Mode-specific tunnelling splittings as Laguerre polynomials

A proton that tunnels between two equivalent wells splits each vibrational level of a molecule into a doublet. We derive how the splitting depends on the number n of quanta in a slow harmonic mode, first for a mode that modulates the barrier and then for a mode whose equilibrium position moves when the proton does. At each "Predict", work out an answer before reading on.

1. Premises

Premise 1 (symmetry). The proton has mass μ, coordinate x and momentum p. The mode has mass M, coordinate Q, momentum P and angular frequency ω. The Hamiltonian is

H = P²/(2M) + Hₚ(Q),   Hₚ(Q) = p²/(2μ) + V(x,Q),

where V is a double well in x. A symmetry operation of H exchanges the wells by sending x to −x. It leaves Q unchanged for a symmetric mode and sends Q to −Q for an antisymmetric mode.

Premise 2 (sudden limit). The mode stands still while the proton crosses the barrier: ħω is small compared with the gap between the lowest two states of Hₚ(Q) and the higher ones. At each fixed Q we keep those two states and combine them into real orthonormal states |A⟩ and |B⟩, localised in the two wells and exchanged by the symmetry operation. We take the sudden limit by dropping the derivatives of the localised states |A⟩ and |B⟩ with respect to Q. In this basis

H = P²/(2M) + U_A(Q)|A⟩⟨A| + U_B(Q)|B⟩⟨B| − ½Δ(Q)(|A⟩⟨B| + |B⟩⟨A|).   (1)

The function Δ(Q), taken positive, is the tunnelling coupling at frozen Q. Where U_A = U_B it equals the splitting of the two proton states. We write Δₑ = Δ(0).

Premise 3 (harmonic wells). U_A and U_B are parabolas of curvature Mω², with minima at Q_A and Q_B. By symmetry the minima have the same energy, which we take as zero.

Premise 4 (weak tunnelling). The matrix elements of Δ(Q) between the oscillator states considered are small compared with ħω, and the splitting is calculated to first order in Δ.

Premises 2 and 4 bound the frequency from opposite sides. The mode is slow compared with the proton's motion within a well, but fast compared with the rate at which tunnelling carries probability from one well to the other.

2. The splitting as one integral

Let χₙ(Q), or |n⟩, be the real normalised oscillator eigenfunction centred at Q = 0. For Δ = 0 the two states

|A⟩χₙ(Q − Q_A)   and   |B⟩χₙ(Q − Q_B)

have the same energy Eₙ = (n + ½)ħω. Using translates of one function χₙ in both wells fixes our phase convention.

Predict. Which combinations of these states does tunnelling select, and what separates their energies?

The last term of (1) has no diagonal element in either state. Its element between them is −Dₙ/2, where

Dₙ = ∫ χₙ(Q − Q_A) Δ(Q) χₙ(Q − Q_B) dQ.   (2)

Degenerate perturbation theory therefore requires the eigenvectors of a 2 × 2 matrix with equal diagonal entries. They are the normalised sum of the two states, with energy Eₙ − Dₙ/2, and their normalised difference, with energy Eₙ + Dₙ/2. We define the splitting with a sign, as the energy of the difference state minus that of the sum state. It equals Dₙ, and the spacing of the doublet is |Dₙ|.

The symmetry operation turns each localised state into the other. For an antisymmetric mode it also supplies a factor (−1)ⁿ, because χₙ(−Q) = (−1)ⁿχₙ(Q). In both cases the sum and the difference have opposite parity, so H does not mix them.

Predict. Does the splitting acquire a term of second order in Δ?

It does not. Reversing the sign of |B⟩ changes Δ into −Δ in (1) and interchanges the sum and the difference. The energy of one member of the doublet at coupling Δ is thus the energy of the other at −Δ. Even orders shift both members equally, and the first correction to (2) is of third order.

3. A symmetric gating mode

For a symmetric mode, Premise 1 requires U_A(Q) = U_B(Q). A term linear in Q then moves both minima by the same amount, and we choose the origin so that Q_A = Q_B = 0. The mode can still act through Δ(Q), on which the symmetry places no condition. A mode that does so is called a gating mode.

Premise 5 (exponential gating). Over the range of Q that contributes to (2), ln Δ is linear in Q:

Δ(Q) = Δₑ exp(−αQ).   (3)

With α > 0, a negative displacement strengthens tunnelling and a positive one weakens it.

Predict. The density χₙ² is even in Q, so both signs of the displacement are equally probable. Do their effects cancel?

Write exp(−αQ) = cosh(αQ) − sinh(αQ). The odd part integrates to zero, which leaves Dₙ = Δₑ⟨n|cosh(αQ)|n⟩. Since the hyperbolic cosine exceeds 1 for Q ≠ 0, Dₙ exceeds Δₑ for every n. The gain on one side outweighs the loss on the other.

To evaluate the average, introduce ladder operators with [a, a†] = 1 and a|n⟩ = √n |n − 1⟩:

Q = √(ħ/(2Mω)) (a + a†),   P = i√(Mħω/2) (a† − a).   (4)

Equations (2) to (4) give

Dₙ = Δₑ⟨n|exp[−ℓ(a + a†)]|n⟩,   ℓ² = α²ħ/(2Mω).   (5)

The positive number ℓ is α times the root-mean-square displacement of the mode in its ground state.

4. An operator identity

We evaluate the more general element ⟨n|exp(ua† + va)|n⟩ for arbitrary numbers u and v.

Predict. In which order should the operators stand so that the power series of the exponential terminates?

The lowering operators should stand on the right, because more than n of them annihilate |n⟩. If two operators X and Y both commute with their commutator, the Baker–Campbell–Hausdorff formula reads

exp(X + Y) = exp(X) exp(Y) exp(−½[X, Y]).

For X = ua† and Y = va the commutator is the number −uv, so the condition is met and

exp(ua† + va) = exp(uv/2) exp(ua†) exp(va).

Applying a to |n⟩ a total of k times gives √(n!/(n − k)!) |n − k⟩. Hence

exp(va)|n⟩ = Σₖ (vᵏ/k!) √(n!/(n − k)!) |n − k⟩,

with k running from 0 to n. In the same way,

⟨n|exp(ua†) = Σⱼ (uʲ/j!) √(n!/(n − j)!) ⟨n − j|.

Orthonormality removes all terms with j ≠ k from the product of these sums. What remains is

⟨n|exp(ua†) exp(va)|n⟩ = Σₖ (uv)ᵏ n!/[(k!)²(n − k)!] = Σₖ C(n,k) (uv)ᵏ/k!,

where C(n,k) = n!/[k!(n − k)!] is the binomial coefficient. The Laguerre polynomials, normalised to Lₙ(0) = 1, are defined by

Lₙ(y) = Σₖ C(n,k) (−y)ᵏ/k!,   k = 0, …, n.   (6)

The first three are L₀ = 1, L₁ = 1 − y and L₂ = 1 − 2y + y²/2. Comparing the two sums gives the identity

⟨n|exp(ua† + va)|n⟩ = exp(uv/2) Lₙ(−uv).   (7)

5. Gating gives a monotonic increase

In (5) we have u = v = −ℓ, so uv = ℓ² and

Dₙ = Δₑ exp(ℓ²/2) Lₙ(−ℓ²).   (8)

The exponential factor is the enhancement by zero-point motion. It is the same for every n and cancels in the ratio:

Dₙ/D₀ = Lₙ(−ℓ²).   (9)

Predict. Can an added quantum lower the splitting for some n or some ℓ?

At a negative argument every term of (6) is positive. Pascal's rule, C(n + 1,k) − C(n,k) = C(n,k − 1), gives the change caused by one more quantum:

Lₙ₊₁(−ℓ²) − Lₙ(−ℓ²) = Σₖ C(n,k − 1) ℓ²ᵏ/k!,   k = 1, …, n + 1.   (10)

The first term is ℓ² and any further terms are positive. Each quantum therefore raises the splitting by at least ℓ²D₀. The binomial coefficients do not decrease with n and each step adds a term, so successive increments grow as well.

For a check at small ℓ, expand the hyperbolic cosine of Section 3 and use ⟨n|Q²|n⟩ = (2n + 1)ħ/(2Mω). To order ℓ² this gives Dₙ/Δₑ = 1 + (n + ½)ℓ². The same result follows from (8), whose two factors begin as 1 + ℓ²/2 and 1 + nℓ².

6. A linearly coupled antisymmetric mode

Predict. For an antisymmetric mode, where in (1) can a term linear in Q appear?

The symmetry now requires U_B(Q) = U_A(−Q) and Δ(−Q) = Δ(Q). A linear term is forbidden in Δ. It is allowed in U_A and U_B, where it has opposite signs.

Premise 6 (linear coupling, replacing Premise 5). The coupling Δ(Q) has the constant value Δₑ. Apart from a common constant, U_A = ½Mω²Q² − gQ and U_B = ½Mω²Q² + gQ, with g > 0.

Completing the square,

½Mω²Q² ∓ gQ = ½Mω²[Q ∓ g/(Mω²)]² − g²/(2Mω²).

The common constant cancels the last term by our choice of energy zero. The minima lie at Q_A = d/2 and Q_B = −d/2, where d = 2g/(Mω²) is the full distance between them. Insert these positions in (2) and move the integration variable by d/2:

Dₙ = Δₑ ∫ χₙ(Q) χₙ(Q − d) dQ = Δₑ⟨n|exp(−iPd/ħ)|n⟩.   (11)

The second form uses the fact that exp(−iPd/ħ) translates a wavefunction by d. The splitting is Δₑ times the overlap of the mode's wavefunctions in the two wells.

Predict. Which values of u and v does (11) call for, and what is the sign of their product?

From (4),

−iPd/ħ = √S (a† − a),   S = Mωd²/(2ħ).

The number S is the energy ½Mω²d² of a displacement by d, measured in units of ħω. Now u = √S and v = −√S, so the product uv = −S is negative. Identity (7) gives

Dₙ = Δₑ exp(−S/2) Lₙ(S),   (12)

and dividing by the ground-state value,

Dₙ/D₀ = Lₙ(S).   (13)

The overlap of two normalised functions cannot exceed 1 in magnitude, by the Cauchy–Schwarz inequality. Thus |Dₙ| ≤ Δₑ for this mode, whereas Dₙ > Δₑ for the gating mode.

The two cases can be compared as averages. The momentum distribution of |n⟩ is even, so (11) equals Δₑ⟨n|cos(Pd/ħ)|n⟩. Gating averages a hyperbolic cosine of the position, which is positive. Linear coupling averages an ordinary cosine of the momentum, which takes both signs.

7. Zeros and oscillation

Predict. Can the splitting vanish although Δₑ does not?

It can for every n ≥ 1. The Laguerre polynomials are orthogonal on y > 0 with the positive weight exp(−y), so by the theorem on zeros of orthogonal polynomials Lₙ has n simple positive zeros. For example, D₁ vanishes at S = 1, and D₂ vanishes at S = 2 − √2 and S = 2 + √2. At such a value the positive and negative parts of the overlap in (11) cancel.

Because each zero is simple, Dₙ changes sign there. The two levels have opposite parity and cross without mixing. A sufficiently small third-order term moves this crossing but cannot remove the change of sign. A negative Dₙ means that the difference state lies below the sum state.

Predict. Hold S > 0 fixed and increase n. Does Lₙ(S) eventually keep one sign?

It does not. Write fₙ = Lₙ(S) and use the three-term recurrence of the Laguerre polynomials,

(n + 1)fₙ₊₁ = (2n + 1 − S)fₙ − nfₙ₋₁.

In terms of wₙ = n(fₙ − fₙ₋₁) it becomes

wₙ₊₁ = wₙ − Sfₙ.   (14)

Suppose that fₙ ≥ 0 for all n from some N onward. By (14), wₙ cannot increase in that range, and there are two possibilities.

First, some wₙ in the range has a negative value −b. Every later step, from k − 1 to k, then lowers f by at least b/k. The harmonic series diverges, so f becomes negative, contrary to the supposition.

Second, all wₙ in the range are non-negative, so that f does not decrease. Two successive values of f cannot both be zero, since the recurrence run backwards would give f₀ = 0. Hence f eventually stays above a positive constant. By (14), w then falls by at least a fixed amount at each step and becomes negative, which is again a contradiction.

The same argument applies to −f. The sequence Lₙ(S) therefore changes sign infinitely often, and the splitting follows this oscillation over the range of n in which the premises hold.

8. Both modes together

Let a gating mode, with mass M₁ and frequency ω₁, hold n quanta. Let a linearly coupled mode, with mass M₂ and frequency ω₂, hold m quanta. We add the premises that their harmonic energies are additive, that d is independent of the gating coordinate, and that Δ is given by (3) independently of the second coordinate. We also require the doublet to be far from every other oscillator level compared with the tunnelling element that connects them.

Predict. How do the effects of the two modes combine?

The oscillator states are products, so the two-dimensional form of (2) factorises into the integrals already evaluated:

D(n,m) = Δₑ exp[(ℓ² − S)/2] Lₙ(−ℓ²) Lₘ(S).   (15)

Here ℓ² is formed with M₁ and ω₁, and S with M₂ and ω₂. The ratios multiply: D(n,m)/D(0,0) is the product of (9) for n quanta and (13) for m quanta.

9. Numerical illustration: a model of the tropolone kind

Consider a model molecule in which a proton moves between two equivalent oxygen atoms. Its frame has two low-frequency modes: a symmetric one that changes the distance between the oxygen atoms, and an antisymmetric distortion that reverses when the proton is transferred. All the following parameters are assumed, so the results belong to the model and are not values for tropolone itself. Energies are given as wavenumbers E/(hc), and a mode of wavenumber σ has ω = 2πcσ.

Frozen splitting: Δₑ/(hc) = 1 cm⁻¹.
Gating mode: σ₁ = 300 cm⁻¹, M₁ = 10 amu, α = 6 Å⁻¹.
Antisymmetric mode: σ₂ = 110 cm⁻¹, M₂ = 10 amu, d = 0.15 Å.

The gating mode has a root-mean-square zero-point displacement of 0.0750 Å, which gives ℓ² = 0.202. The antisymmetric mode has S = 0.367. Their zero-point factors are exp(ℓ²/2) = 1.11 and exp(−S/2) = 0.832, so the ground-state splitting is 0.921 cm⁻¹.

Predict. The first two terms of (6) give Lₘ(S) ≈ 1 − mS, which vanishes at m = 2.72. Does the full polynomial change sign earlier or later?

The table lists (15) with k quanta in one mode and none in the other. The splittings are in cm⁻¹.

k   Lₖ(−ℓ²)   D(k,0)   Lₖ(S)   D(0,k)
0   1.000   0.921   1.000   0.921
1   1.202   1.107   0.633   0.583
2   1.425   1.312   0.333   0.307
3   1.670   1.538   0.093   0.085
4   1.938   1.784   -0.096   -0.089
5   2.230   2.054   -0.240   -0.221

The gating mode raises the splitting at every step and more than doubles it with five quanta. The antisymmetric mode reduces it to less than a tenth of its ground-state value with three quanta and reverses the order of the doublet with four. The sign changes later than the linear estimate predicts, because the next term of (6) is positive.

The splitting grows with every quantum on the gating side of the figure, y < 0, but falls through zero on the side of linear coupling, y > 0, and does so sooner the more quanta the mode holds. The curves are the ratios Dₖ/D₀ = Lₖ(y) of (9) and (13) for one to five quanta. The vertical lines mark the tabulated cases, y = −ℓ² = −0.202 and y = S = 0.367; the second lies beyond the first zero of L₄ but just short of that of L₃.

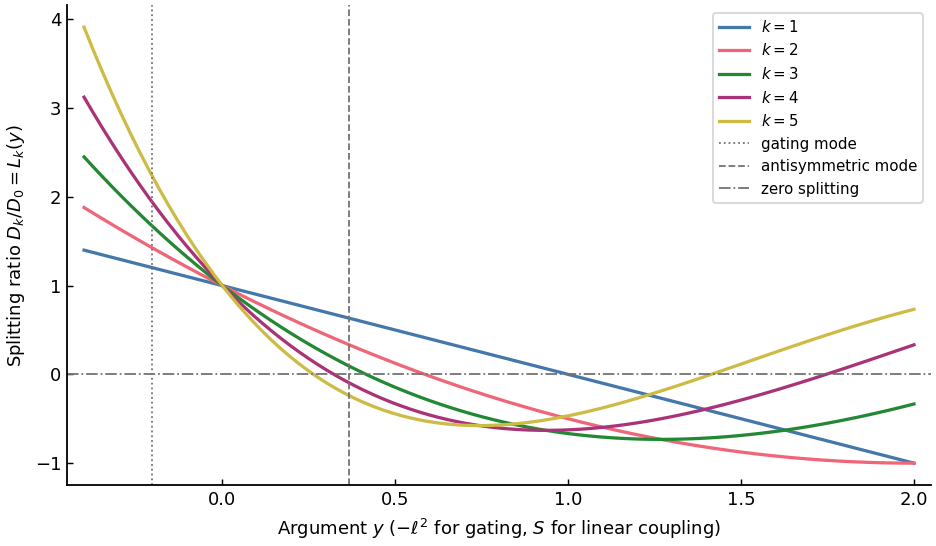

No tabulated level lies closer than 10 cm⁻¹ to another oscillator level, so no additional degeneracy enters the first-order calculation. To check Premise 4, take each mode alone and diagonalise (1) in a basis of the 12 lowest oscillator states centred at Q = 0 for each well. The splittings for zero to five quanta agree with (8) and (12) to better than one part in a thousand.

With one quantum in each mode, (15) gives D(1,1) = 0.701 cm⁻¹, below the ground-state value: the loss of overlap outweighs the gain from gating. Finally, the smallest zero of L₃ lies at S = 0.416, which corresponds to d = 0.160 Å. Increasing the assumed displacement by 6.4 % would therefore make the first-order splitting D(n,3) vanish for every number n of gating quanta.